# Adiabatic current action of a metal line

I want the time integral of $J^2$ that brings a metal line to its melting point when no heat leaves it, and from it the critical current density of a pulse.

## Premises and conventions

I use SI units in the formulas. Temperatures are absolute.

1. The line is straight and rigid, with a constant cross-section $A$ and length $\ell$. The current $I(t)$ spreads evenly over the section, so the current density is $J(t)=I(t)/A$.
2. The line starts at the uniform temperature $T_0$.
3. No heat leaves the line, and all the electrical work done on it becomes internal energy.
4. The mass density $\rho$ and the specific heat $c$ are constant from $T_0$ to the melting point $T_m>T_0$, and no phase change occurs between them. I write $C=\rho c$ for the heat capacity per volume.
5. The resistivity is
$$r(T)=r_0\,[1+\alpha(T-T_0)],\qquad r_0>0,\ \alpha>0 .$$
The reference temperature of $r_0$ and $\alpha$ is thus the starting temperature.

The end point is the first arrival at $T_m$. Latent heat is taken up after that arrival, so it does not enter.

## Energy balance

The resistance of the line is $r\ell/A$ when its temperature is uniform. The electrical power is then
$$I^2\,\frac{r\ell}{A}=(JA)^2\,\frac{r\ell}{A}=rJ^2\,A\ell ,$$
which is $rJ^2$ per volume. Every volume element starts at the same temperature and receives the same power per volume, so the temperature stays uniform and no heat flows inside the line. By premise 3 the power per volume equals the rate of rise of the internal energy per volume:
$$C\,\frac{dT}{dt}=r_0\,[1+\alpha(T-T_0)]\,J(t)^2 .$$

The right side is never negative for $T\ge T_0$. The temperature therefore never falls, and it rests when $J=0$.

## Integration for any pulse

To avoid dividing by $J^2$, which may vanish during part of the pulse, I define a function of temperature alone,
$$\Phi(T)=\int_{T_0}^{T}\frac{C}{r(T')}\,dT' .$$
The chain rule and the energy balance give
$$\frac{d\Phi}{dt}=\frac{C}{r(T)}\,\frac{dT}{dt}=J(t)^2 .$$
Since $\Phi(T_0)=0$, integration from the start of the pulse gives
$$\int_0^t J(t')^2\,dt'=\Phi(T(t)) .$$

I evaluate $\Phi$ with the substitution $y=1+\alpha(T'-T_0)$, for which $dT'=dy/\alpha$:
$$\Phi(T)=\frac{C}{r_0\alpha}\int_1^{1+\alpha(T-T_0)}\frac{dy}{y}
=\frac{C}{r_0\alpha}\,\ln[1+\alpha(T-T_0)] .$$

The integrand $C/r$ is positive, so $\Phi$ rises strictly with $T$. The line has reached $T_m$ if and only if the accumulated integral of $J^2$ has reached $\Phi(T_m)$. At the first arrival, at time $t_m$,
$$\boxed{\;\int_0^{t_m}J^2\,dt=K,\qquad K=\frac{\rho c}{r_0\alpha}\,\ln[1+\alpha(T_m-T_0)]\;}$$

I call $K$ the current action per squared area. Its unit is $\mathrm{A^2\,s\,m^{-4}}$. The length of the line has dropped out, and so has the shape of the pulse. In terms of the current, the condition is $\int I^2dt=A^2K$.

## A check with a falling current

The derivation did not ask what drives the current. I test this with a constant electric field $E$ along the line, for which $J=E/r(T)$ falls as the line heats. With $y=1+\alpha(T-T_0)$ the energy balance becomes
$$\frac{dy}{dt}=\frac{\alpha E^2}{Cr_0\,y},\qquad\text{so}\qquad y^2=1+\frac{2\alpha E^2t}{Cr_0} .$$
The integral of $J^2=E^2/(r_0^2y^2)$ is then
$$\int_0^t\frac{E^2}{r_0^2}\,\frac{dt'}{1+2\alpha E^2t'/(Cr_0)}
=\frac{C}{2r_0\alpha}\ln\!\left(1+\frac{2\alpha E^2t}{Cr_0}\right)
=\frac{C}{r_0\alpha}\ln y .$$
This is $\Phi(T)$ again, although $J$ has a different time course from that of a constant-current pulse.

## Rectangular pulse

Let $J$ be constant for a duration $t_p$ and zero afterwards. The action of the whole pulse is $J^2t_p$. Setting it equal to $K$ gives the critical current density
$$J_c=\sqrt{\frac{K}{t_p}}
=\left\{\frac{\rho c}{r_0\alpha\,t_p}\,\ln[1+\alpha(T_m-T_0)]\right\}^{1/2} .$$
For $J<J_c$ the action stays below $K$, and the line stays below $T_m$. For $J>J_c$ the line reaches $T_m$ at the time $K/J^2<t_p$.

At fixed material parameters and temperatures, $K$ does not depend on $t_p$. Hence $J_c\propto t_p^{-1/2}$, and a pulse four times as long has half the critical current density.

The temperature during the pulse follows by inverting $\Phi(T)=J^2t$:
$$T(t)=T_0+\frac1\alpha\left[\exp\!\left(\frac{r_0\alpha J^2t}{C}\right)-1\right] .$$
The rise is exponential because the heating power grows with the resistivity. At $J=J_c$ half the duration supplies half the action. The logarithm is then halved, so
$$T(t_p/2)-T_0=\frac{\sqrt{1+\alpha(T_m-T_0)}-1}{\alpha} .$$

## Other pulse shapes

Let a pulse of duration $t_p$ have the form $J(t)=J_p\,s(t/t_p)$, where $s(u)$ is a fixed function on $0\le u\le1$ with maximum 1. Its action is
$$\int_0^{t_p}J^2dt=J_p^2\,t_p\,\sigma,\qquad \sigma=\int_0^1 s(u)^2\,du .$$
The critical peak value is therefore
$$J_{p,c}=\sqrt{\frac{K}{\sigma t_p}} .$$
The power $-1/2$ holds for each family of pulses that differ in amplitude and duration but share the shape $s$. The shape enters through $\sigma$:

- rectangle, $s=1$: $\sigma=1$;
- half sine, $s=\sin\pi u$: $\sigma=1/2$;
- symmetric triangle, rising linearly to 1 at $u=1/2$ and falling linearly to 0 at $u=1$: $\sigma=1/3$.

A triangular pulse thus needs a peak $\sqrt3$ times the critical value of a rectangle of equal duration.

## What the rising resistivity changes

I set $x=\alpha(T_m-T_0)$. As $\alpha\to0$ at fixed temperatures, $\ln(1+x)/\alpha\to T_m-T_0$, and the action becomes
$$K_0=\frac{C\,(T_m-T_0)}{r_0} .$$
This is the result for a constant resistivity $r_0$. The ratio of the two actions is
$$\frac{K}{K_0}=\frac{\ln(1+x)}{x}=\frac1x\int_0^x\frac{dy}{1+y}<1 ,$$
because the integrand is below 1 for $y>0$. A constant resistivity $r_0$ therefore overstates the critical current density by the factor $\sqrt{x/\ln(1+x)}$.

## A different starting temperature

If the line starts at $T_i$ instead, with $T_i<T_m$ and $r(T_i)>0$, I keep $r_0$ and $\alpha$ referred to $T_0$ and change the lower limit of the integral. I assume that $C$ and the linear resistivity law hold from $T_i$ to $T_m$. Then
$$K_i=\int_{T_i}^{T_m}\frac{C}{r(T)}\,dT
=\frac{C}{r_0\alpha}\,\ln\frac{1+\alpha(T_m-T_0)}{1+\alpha(T_i-T_0)} .$$
Its derivative with respect to $T_i$ is $-C/r(T_i)$, which is negative. A hotter start lowers the action that is still needed.

## The sign of a heat loss

I now relax premise 3 to find the direction of the change. Let heat leave at a rate $q(t)\ge0$ per volume while the temperature remains uniform and $r$ remains positive. Then
$$C\frac{dT}{dt}=rJ^2-q,\qquad \frac{d\Phi}{dt}=J^2-\frac qr .$$
Integration up to the first arrival at $T_m$ gives
$$\int_0^{t_m}J^2dt=K+\int_0^{t_m}\frac{q}{r}\,dt\ \ge\ K .$$
Under these premises the adiabatic action is a lower bound: with such a loss, no pulse whose action is below $K$ brings the line to $T_m$.

## Numerical illustration: a 50 ns pulse

I take a model metal line of the Al–Cu kind. Its material parameters are assumed, so the results belong to the model and are not measured properties of an alloy. The given conditions are:

- rectangular pulse of duration $t_p=$ 50 ns;
- starting temperature $T_0=$ 300 K;
- line width 800 nm and thickness 500 nm.

The assumed parameters are:

- resistivity $r_0=$ 30 Ω nm at $T_0$;
- temperature coefficient $\alpha=$ 0.004 K⁻¹, referred to $T_0$;
- heat capacity per volume $\rho c=$ 2.5 J cm⁻³ K⁻¹;
- melting point $T_m=$ 900 K.

**Action.** The dimensionless rise is $x=\alpha(T_m-T_0)=$ 2.40, and $\ln(1+x)=$ 1.22. The boxed formula gives
$K=$ 2.55 × 10¹⁶ A² s m⁻⁴.

**Critical current.** Division by the pulse duration and the square root give
$J_c=$ 7.14 × 10⁷ A/cm².
The cross-section is 4.00 × 10⁵ nm², so the critical current is $I_c=AJ_c=$ 286 mA.

**Course of the temperature.** At this current the heating rate $rJ_c^2/C$ starts at 6.12 K/ns and ends at 20.8 K/ns. Halfway through the pulse the line has warmed by 211 K of the full 600 K.

How much does the rising resistivity add to the heating during the pulse? The plot shows $T(t)$ at the fixed current density $J_c=$ 7.14 × 10⁷ A/cm², from $T_0=$ 300 K and with the assumed material parameters, once with $r(T)$ and once with the resistivity held at $r_0$. Both curves start with the same slope, but the one for $r(T)$ bends upward and reaches $T_m$ at the end of the pulse, while the straight line gets only to 606 K.

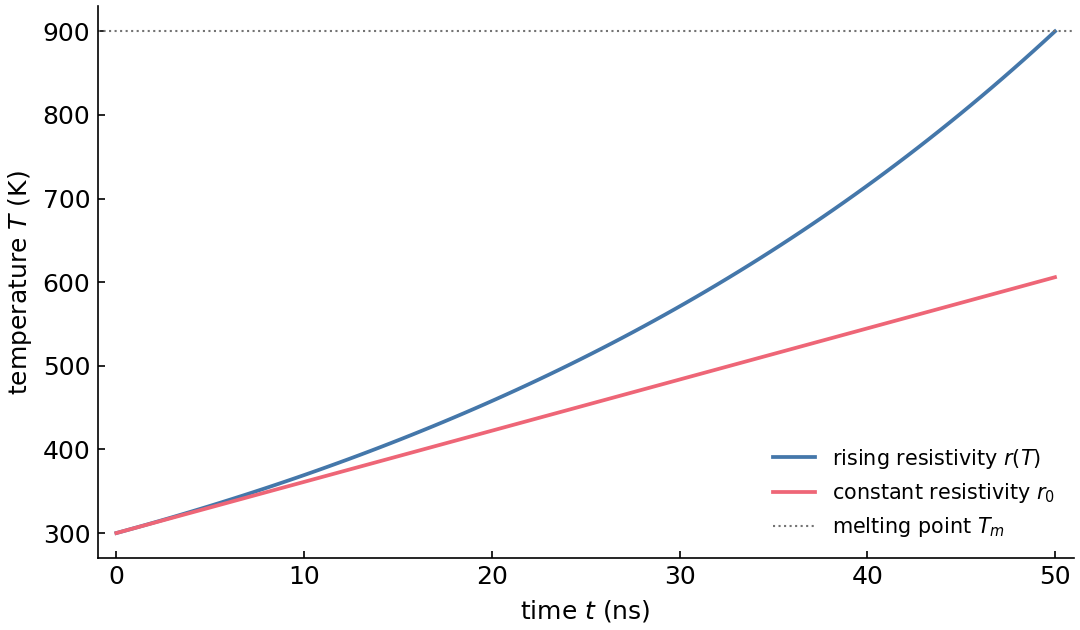

**Effect of the resistivity law.** With the resistivity held at $r_0$, the same calculation would give 1.00 × 10⁸ A/cm², which is 1.40 times $J_c$. For this model line, the adiabatic threshold for reaching the melting point with a 50 ns rectangular pulse is therefore 286 mA.